Spectral representation of the asymptotic variance

Conventions

I work with a time-homogeneous Markov chain X₀, X₁, X₂, … and count time in steps. P(i,j) is the probability of a step from state i to state j, and π(i) > 0 is the stationary distribution. The chain is reversible, which means that it obeys detailed balance:

π(i) P(i,j) = π(j) P(j,i).   (1)

P acts on a real function of the state by (Pf)(i) = Σ_j P(i,j) f(j), so P^t f is the expected value of f after t steps from a given start. I write ⟨f⟩ = Σ_i π(i) f(i) for the stationary average and use ⟨f h⟩ as the scalar product of two functions f and h. On a continuous state space the sums become integrals. The observable f has a finite, nonzero variance Var f = ⟨f²⟩ − ⟨f⟩², and its mean over a run of N samples is

f_N = [f(X₀) + … + f(X_(N−1))]/N.

Unless I name another start, X₀ is drawn from π.

Problem 1. The spectrum of a reversible chain

Take a finite, irreducible, aperiodic chain that obeys (1). Show that P has an orthonormal basis of eigenfunctions, that the eigenvalue 1 is simple, and that every other eigenvalue lies strictly between −1 and 1.

Solution. By (1), the sum ⟨f Ph⟩ = Σ_ij π(i) P(i,j) f(i) h(j) is unchanged when I exchange f and h. So P is self-adjoint, and the spectral theorem gives real eigenvalues λ_k and an orthonormal basis φ_k with Pφ_k = λ_k φ_k. The rows of P sum to 1, so I can take φ₁ = 1 and λ₁ = 1.

For a normalised eigenfunction φ with eigenvalue λ, I expand the squares below and use the stationarity of π:

1 − λ = ½ Σ_ij π(i) P(i,j) [φ(i) − φ(j)]²,
1 + λ = ½ Σ_ij π(i) P(i,j) [φ(i) + φ(j)]².

Neither right side is negative, hence −1 ≤ λ ≤ 1. If λ = 1, then φ keeps its value along every allowed step, and irreducibility makes it constant. If λ = −1, then φ keeps its modulus and changes sign along every allowed step. Every closed path then has even length, which contradicts aperiodicity.

From here on I use the outcome as a premise, which I can also check for a chain on a continuous space:

(S) The reversible operator P has a complete orthonormal set of eigenfunctions φ_k, with φ₁ = 1 and λ₁ = 1. Among the eigenvalues with k ≥ 2 there is a largest one, called λ₂, and a largest modulus, λ* = max |λ_k|, with λ* < 1.

Problem 2. The autocovariance

Under (S), express the stationary autocovariance C(t) = Cov(f(X₀), f(X_t)) through the eigenvalues.

Solution. I expand the observable as

f − ⟨f⟩ = Σ_(k≥2) c_k φ_k,   c_k = ⟨f φ_k⟩.

The term k = 1 is absent because I have subtracted the mean. Given X₀, the expected value of f(X_t) − ⟨f⟩ is Σ_(k≥2) c_k λ_k^t φ_k(X₀). I multiply by f(X₀) − ⟨f⟩ and average over X₀. Orthonormality removes the cross terms and leaves

C(t) = Σ_(k≥2) c_k² λ_k^t,   C(0) = Var f = Σ_(k≥2) c_k².   (2)

Each mode thus carries a share c_k² of the variance, and this share is multiplied by λ_k at every step. In particular |C(t)| ≤ (λ*)^t Var f, so the sum of C(t) over t converges absolutely.

Problem 3. The variance of the mean

Find N Var f_N for finite N and its limit σ² for N → ∞. Relate the limit to the integrated autocorrelation time, which I define by

τ_int = ½ + Σ_(t≥1) C(t)/C(0).

With this convention independent samples have τ_int = ½.

Solution. The variance of f_N is the sum of the N² covariances between pairs of samples, divided by N². There are N pairs at lag 0 and 2(N − t) ordered pairs at lag t, so

N Var f_N = C(0) + (2/N) Σ_(t=1…N−1) (N − t) C(t).

By (2) I can treat one mode at a time. I write the weighted sum as a sum of geometric sums, the one with n = 0 being empty:

Σ_(t=1…N−1) (N − t) λ^t = Σ_(n=0…N−1) Σ_(t=1…n) λ^t
= [λ/(1 − λ)] [N − (1 − λ^N)/(1 − λ)].

The part proportional to N combines with the lag 0 term into

g(λ) = 1 + 2λ/(1 − λ) = (1 + λ)/(1 − λ).

Adding the modes, I obtain

N Var f_N = Σ_(k≥2) c_k² g(λ_k) − (2/N) Σ_(k≥2) c_k² λ_k (1 − λ_k^N)/(1 − λ_k)².   (3)

Since |λ_k| < 1, |1 − λ_k^N| < 2 and 1 − λ_k ≥ 1 − λ₂ > 0, the modulus of the last term is at most 4 Var f/[N(1 − λ₂)²]. It vanishes as N → ∞.

Next I insert (2) into the definition of τ_int. Absolute convergence lets me sum over t first, and each mode again gives 1 + 2λ_k/(1 − λ_k) = g(λ_k). The two calculations meet in the spectral representation

σ² = lim N Var f_N = Σ_(k≥2) c_k² (1 + λ_k)/(1 − λ_k) = 2 τ_int Var f.   (4)

The standard error of a long run is therefore asymptotic to σ/√N, which is that of N/(2τ_int) independent samples.

Problem 4. A bound for every observable

Bound τ_int by a property of the chain alone, and say when the bound is reached.

Solution. Dividing (4) by Var f, I see that 2τ_int is an average of the numbers g(λ_k) with weights c_k²/Var f. These weights are non-negative and sum to 1 by (2). The derivative g′(λ) = 2/(1 − λ)² is positive, so no g(λ_k) with k ≥ 2 exceeds g(λ₂). Hence

2 τ_int ≤ (1 + λ₂)/(1 − λ₂).   (5)

Equality holds when f − ⟨f⟩ lies in the eigenspace of λ₂, and any weight on a lower eigenvalue makes the inequality strict. The same argument sharpens the bound for a particular observable: I may replace λ₂ by the largest eigenvalue on which f has nonzero weight.

The sign of an eigenvalue matters here. A mode with λ < 0 has g(λ) < 1, so it adds less to σ² than it would under independent sampling.

Problem 5. Equilibration

Start the chain from a distribution π(i) ρ₀(i), with ⟨ρ₀²⟩ finite, and suppose λ* > 0. Find the rate at which the start is forgotten, and compare the corresponding time with τ_int.

Solution. I write the distribution after t steps as π(j) ρ_t(j). Detailed balance gives

π(j) ρ_(t+1)(j) = Σ_i π(i) ρ_t(i) P(i,j) = π(j) (Pρ_t)(j),

so ρ_t = P^t ρ₀. Normalisation means ⟨ρ₀⟩ = 1, and I expand ρ₀ = 1 + Σ_(k≥2) a_k φ_k. As the distance from equilibrium I take χ_t ≥ 0, defined by

χ_t² = ⟨(ρ_t − 1)²⟩ = Σ_(k≥2) a_k² λ_k^(2t).

Each λ_k² is at most (λ*)², so

χ_t ≤ χ₀ exp(−t/τ_exp),   τ_exp = −1/ln λ* = −1/ln(max_(k≥2) |λ_k|).   (6)

No shorter time serves for all starts. To see this I pick a mode with |λ_k| = λ* and start from π restricted to the states where φ_k > 0. Then a_k > 0, and χ_t ≥ a_k (λ*)^t.

The bias of the observable at step t is ⟨f ρ_t⟩ − ⟨f⟩ = Σ_(k≥2) a_k c_k λ_k^t. By the Cauchy–Schwarz inequality its modulus is at most χ₀ √(Var f) exp(−t/τ_exp).

For the comparison I use g(e^(−2z)) = coth z together with

1/z < coth z < 1/z + 1   for z > 0.   (7)

The left inequality is tanh z < z, and the right one follows from coth z − 1 = 2/(e^(2z) − 1) and e^(2z) − 1 > 2z. Since λ₂ ≤ λ*, the bound (5) gives 2τ_int ≤ coth[1/(2τ_exp)], and therefore τ_int < τ_exp + ½.

Problem 6. The two times can separate

Show that τ_int puts no upper bound on τ_exp. Use three states and, for 0 < p < 1, the transition matrix with rows

(1 − p, p, 0),   (p/2, 1 − p, p/2),   (0, p, 1 − p).

Solution. Detailed balance holds with π = (1/4, 1/2, 1/4). By multiplying out I find the normalised eigenfunctions φ₂ = √2 (1, 0, −1) and φ₃ = (1, −1, 1), with λ₂ = 1 − p and λ₃ = 1 − 2p.

For the observable f = (1, 0, 0) the weights are c₂² = 1/8 and c₃² = 1/16, which add up to Var f = 3/16. Equation (4) gives

σ² = (2 − p)/(8p) + (1 − p)/(16p),   2τ_int = (5 − 3p)/(3p),

while the bound (5) is (2 − p)/p. A start in the first state has a₂ = √2 and a₃ = 1, so χ_t² = 2(1 − p)^(2t) + (1 − 2p)^(2t).

For p > 2/3 the negative eigenvalue has the larger modulus, and λ* = 2p − 1. As p → 1 the bound on 2τ_int tends to 1 for every observable, whereas τ_exp diverges. At an assumed p = 0.99 I get 2τ_int = 0.684, a bound of 1.02 and τ_exp = 49.5. The largest eigenvalue below 1 limits the asymptotic variance, and the largest modulus sets the equilibration time.

Problem 7. The local energy of Li⁺

I now turn to variational Monte Carlo for two electrons and a fixed point nucleus of charge Z = 3. Lengths are in bohr and energies in hartree, and the nonrelativistic Hamiltonian is

H = −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/r₁₂.

As a model I assume the trial function ψ = exp[−ζ(r₁ + r₂)], with ζ > 0, times the spin singlet. The sampled distribution is π ∝ ψ², and the observable is the local energy E_L = Hψ/ψ. Find its mean and variance, and the part of the variance that comes from the angles.

Solution. Each electron contributes −ζ²/2 + ζ/r to the kinetic part of E_L. I put d = ζ − Z and introduce the scaled distances x = 2ζr₁, y = 2ζr₂ and s = 2ζr₁₂. Then

E_L = −ζ² + 2ζ [d (1/x + 1/y) + 1/s].   (8)

Under π the two directions are uniform, and x and y are independent with density w(x) = x² e^(−x)/2. This gives ⟨x⟩ = 3 and ⟨1/x⟩ = ⟨1/x²⟩ = 1/2.

By Newton's shell theorem the angular average of 1/s is 1/max(x,y). Averaging this over y gives

V(x) = 1/x − e^(−x) (1/x + 1/2).

Integrating V and V/x against w, I find ⟨1/s⟩ = 5/16 and ⟨1/(xs)⟩ = 3/16.

The angular average of 1/s² is ln[(x + y)/|x − y|]/(2xy). With x + y = S and x − y = Sz the remaining integral factorises, S running from 0 to ∞ and z from −1 to 1:

⟨1/s²⟩ = (1/64) ∫ S³ e^(−S) dS ∫ (1 − z²) ln(1/|z|) dz = (1/64) · 6 · (16/9) = 1/6.

Collecting these moments in (8), I have

E = ⟨E_L⟩ = −ζ² + 2ζ (d + 5/16),
Var E_L = 4ζ² [d²/2 + d/8 + 1/6 − (5/16)²].   (9)

The slope of the energy is E′(ζ) = 2(d + 5/16), so the minimum lies at ζ = Z − 5/16.

Last, I split E_L into its angular average at fixed x and y and the remainder 2ζ[1/s − 1/max(x,y)]. The remainder is orthogonal to every function of x and y. Counting the region y < x twice gives

⟨1/max(x,y)²⟩ = ∫ e^(−x) [1 − e^(−x) (1 + x + x²/2)] dx = 1/8,

with x from 0 to ∞. The variance of the remainder is therefore

W_ang = 4ζ² (1/6 − 1/8) = ζ²/6.

Problem 8. A sampler with an adjustable radial step

I assume the following model sampler, with a parameter 0 < q < 1. In one step each electron independently receives a new, uniformly drawn direction and a new scaled radius

x′ = ½ [√(2qx) + √(1 − q) ξ₁]² + ½ (1 − q)(ξ₂² + … + ξ₆²),

where ξ₁, …, ξ₆ are fresh independent standard normal numbers. Every move is accepted. Show that the chain is reversible with respect to ψ², find its spectrum, and express q through the root-mean-square radial step δ.

Solution. If Y is a standard normal vector with six components, then |Y|²/2 has the density w. I put Y′ = √q Y + √(1 − q) ξ. The pair (Y, Y′) is jointly normal, and its law is symmetric under exchange of Y and Y′. By rotational invariance, the law of x′ = |Y′|²/2 given Y depends on Y through x = |Y|²/2, and turning Y onto the first axis gives the stated move. So the pair (x, x′) has a symmetric law with marginal w, which is detailed balance. Independent draws of the directions obey detailed balance too, and so does the product of these independent moves.

For the spectrum I multiply six Gaussian integrals and obtain the conditional mean, for θ ≥ 0,

P e^(−θx) = [1 + θ(1 − q)]^(−3) exp{−θqx/[1 + θ(1 − q)]}.

Let L_m be the associated Laguerre polynomials of order 2. They are complete and orthogonal for the weight w, with ⟨L_m²⟩ = ν_m = (m + 1)(m + 2)/2, and their generating function is

G(x,u) = Σ_(m≥0) L_m(x) u^m = (1 − u)^(−3) exp[−xu/(1 − u)].

For θ = u/(1 − u) with 0 ≤ u < 1, I have 1 + θ(1 − q) = (1 − qu)/(1 − u). The conditional mean then becomes

P G(x,u) = G(x,qu).   (10)

Comparing powers of u gives P L_m = q^m L_m. For two electrons the normalised radial eigenfunctions are L_m(x) L_n(y)/√(ν_m ν_n), with eigenvalues q^(m+n). Their orthogonal complement consists of the functions with zero angular average. The fresh directions map these to zero, so any orthonormal basis of the complement has eigenvalue 0. Premise (S) holds, with

λ₂ = λ* = q,   τ_exp = −1/ln q.

Since L₁ = 3 − x, the radius has autocovariance 3q^t in scaled units. Thus ⟨(x′ − x)²⟩ = 6(1 − q), and dividing by 4ζ² gives

δ² = 3(1 − q)/(2ζ²).   (11)

Problem 9. The spectral weights of the local energy

Find the total weight W_M that E_L places on the eigenvalue q^M, for M ≥ 1.

Solution. The product w(x) G(x,u) equals α³x² e^(−αx)/2 with α = 1/(1 − u), which is the density w with all radii divided by α. Hence ⟨G(x,u)/x⟩ = 1/[2(1 − u)], and ⟨L_m/x⟩ = 1/2 for every m.

For the repulsion I need J_mn = ⟨L_m(x) L_n(y)/max(x,y)⟩. With β = 1/(1 − v), the average of G(y,v)/max(x,y) over y is βV(βx). One more integration, over x, gives

Σ_mn J_mn u^m v^n = αβ(α² + 3αβ + β²)/[2(α + β)³]
= 5/[8(2 − u − v)] − (u − v)²/[8(2 − u − v)³].

The term of degree M in 1/(2 − u − v) is (u + v)^M/2^(M+1). In (u − v)²/(2 − u − v)³ it is M(M − 1)(u − v)²(u + v)^(M−2)/2^(M+2). For m + n = M, the coefficient of u^m v^n in the latter is binom(M,m) [(m − n)² − M]/2^(M+2), where binom denotes the binomial coefficient. Therefore

J_mn = binom(M,m) [10 + M − (m − n)²]/2^(M+5).

By (8), the coefficient of E_L on the mode (m,n) is 2ζJ_mn/√(ν_m ν_n) when both indexes are positive. On the modes (M,0) and (0,M) it is 2ζ(d/2 + J_M0)/√ν_M. Squaring and adding, I get

W_M = 4ζ² [(d²/2 + 2d J_M0)/ν_M + K_M],   (12)

where K_M is the sum of J_mn²/(ν_m ν_n) over m + n = M.

To do this sum I use binom(M,m)²/(ν_m ν_n) = binom(M+2,m) binom(M+2,n)/ν_M². By Vandermonde's identity the products on the right add up to binom(2M+4,M), and divided by that total they form a hypergeometric distribution. Its second and fourth moments of m − n are

D₂ = M(M + 4)/(2M + 3),
D₄ = M(M + 4)(3M² + 8M − 8)/[(2M + 1)(2M + 3)].

Expanding the square of the bracket in J_mn then gives

K_M = binom(2M+4,M) [(M + 10)² − 2(M + 10) D₂ + D₄]/(4^(M+5) ν_M²).

For the slowest modes J₁₀ = 5/32 and ν₁ = 3, so

W₁ = (2/3) ζ² (d + 5/16)² = ζ² E′(ζ)²/6.   (13)

At the variational minimum the local energy has no weight on the slowest modes of this sampler.

Problem 10. The error bar with a core-limited step

I take 1/Z as the core radius and limit the radial step to δ = η/Z. For the assumed fractions η = 0.5, 0.25 and 0.125, find σ², τ_int and τ_exp at the variational minimum. Compare with ζ = Z, where the terms in 1/r₁ and 1/r₂ drop out of E_L. Find the run length for a standard error of 0.001 hartree, and the behaviour as η → 0.

Solution. Equation (11) fixes q = 1 − 2η²ζ²/(3Z²). The angular remainder has eigenvalue 0, and g(0) = 1, so (4) reads

σ² = W_ang + Σ_(M≥1) W_M (1 + q^M)/(1 − q^M)
= Var E_L + 2 Σ_(M≥1) W_M q^M/(1 − q^M).   (14)

The second form uses Var E_L = W_ang + Σ W_M, which is (2). I sum it up to M₀ = 150. The omitted weight T is Var E_L minus W_ang and the weights kept, so the omitted part of σ² is at most 2T q^(M₀+1)/(1 − q^(M₀+1)). This is below one part in a thousand in every row of the table.

At the minimum, ζ = 2.6875, equation (9) gives E = −7.2227 hartree and Var E_L = 2.28 hartree². At ζ = Z it gives E = −7.1250 hartree and Var E_L = 2.48 hartree². The results below belong to the assumed trial function and sampler. Times are in steps and σ² is in hartree².

ζ | η | q | τ_exp | 2τ_int | bound (5) | σ²
2.6875 | 0.5 | 0.8662 | 6.96 | 2.16 | 14.0 | 4.92
2.6875 | 0.25 | 0.9666 | 29.4 | 7.06 | 58.8 | 16.1
2.6875 | 0.125 | 0.9916 | 119 | 26.9 | 238 | 61.2
3 | 0.25 | 0.9583 | 23.5 | 14.4 | 47 | 35.8

In the second row the step is δ = 0.0833 bohr, and 2τ_int lies below the bound (5) by a factor of 8.33. The weights account for this. Since W₁ = 0, the sharpened bound of Problem 4 applies and gives g(q²) = 29.4. In addition, 52.9 percent of the variance is angular and enters with g = 1, and the remaining weight is spread over all M ≥ 2.

The last row has the same step δ and a shorter τ_exp than the second, yet a longer τ_int. Here the slowest modes carry 23.6 percent of the variance and 77.0 percent of σ². Going from the minimum to ζ = Z multiplies Var E_L by 1.09 but σ² by 2.23.

Dividing the weighted sum (14) by Var E_L gives 2τ_int, which I plot against ζ for Z = 3 and η = 0.25, together with the bound (5) and the part W₁g(q)/Var E_L that comes from the slowest modes. The bound falls steadily as ζ grows, whereas 2τ_int stays well below it and has a dip near the variational minimum, ζ = 2.6875. The part from the slowest modes vanishes at the variational minimum, as (13) requires, and supplies most of 2τ_int at ζ = Z.

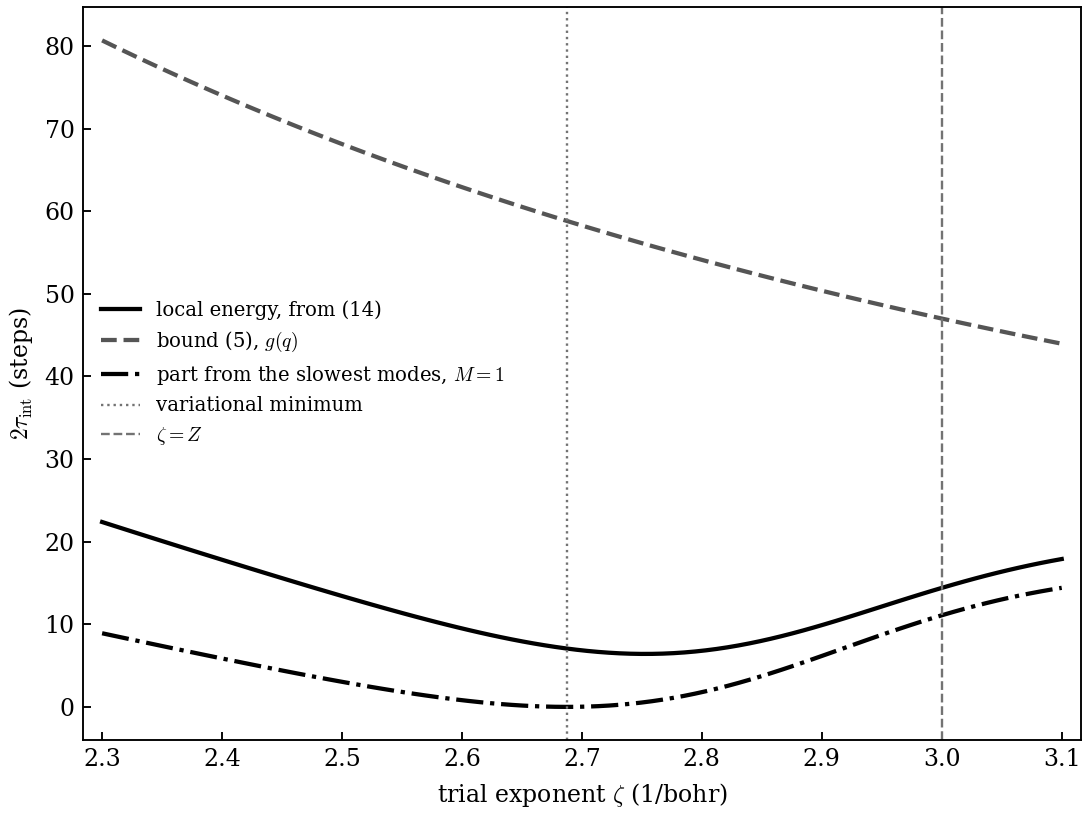

For the standard error ε = 0.001 hartree, the second row requires N = σ²/ε² = 1.61 × 10⁷ steps. Treating those samples as independent would understate the error by the factor √(2τ_int) = 2.66. All eigenvalues with k ≥ 2 lie between 0 and q, so comparing the two sums in (3) mode by mode bounds the relative finite-N correction by 2q/[N(1 − q²)] = 1.8 × 10⁻⁶.

For small steps I write g(q^M) = coth[M/(2τ_exp)] in the first form of (14) and apply (7) to each term:

A τ_exp < τ_int < A τ_exp + ½,   A = Σ_(M≥1) W_M/(M Var E_L).

The number A does not depend on η, and at the minimum A = 0.11. As η → 0, τ_exp is asymptotic to 3Z²/(2ζ²η²) and τ_int/τ_exp tends to A. In this limit halving the step multiplies the required run length by four.

Problem 11. Equilibration of the Li⁺ run

Keep η = 0.25. Start from π with both radii contracted by the factor 1 − u, for an assumed u = 0.5. Follow the distribution, the mean radius and the mean local energy.

Solution. By the first step of Problem 9, this start is ρ₀ = G(x,u) G(y,u). Equation (10) gives

ρ_t = G(x,uq^t) G(y,uq^t),

so after t steps the radii are still contracted, now by the factor 1 − uq^t. From ⟨G(x,u)²⟩ = Σ ν_m u^(2m) = (1 − u²)^(−3) I obtain

χ_t² = (1 − u²q^(2t))^(−6) − 1.

At long times χ_t is asymptotic to √6 u exp(−t/τ_exp), so this start decays at the rate given in (6). The mean radius of either electron is 3(1 − uq^t)/(2ζ). At the variational minimum its relative deviation from equilibrium falls below 0.01 after 116 steps.

By (8), every term of E_L + ζ² is an inverse length, so its mean is the equilibrium value divided by 1 − uq^t. The bias of the local energy is then

⟨E_L ρ_t⟩ − E = 2ζ (d + 5/16) uq^t/(1 − uq^t).

For ζ = Z the bias starts at 1.875 hartree and falls below ε after 161 steps. At the variational minimum d + 5/16 = 0, and for this start the bias vanishes at every step, even while the radii are still contracted. The expected local energy then carries no sign of the unfinished equilibration. In that run the distribution relaxes with τ_exp = 29.4 steps, set by λ* = q, while the stationary error bar of the energy is set by τ_int = 3.53 steps through the weighted sum (14).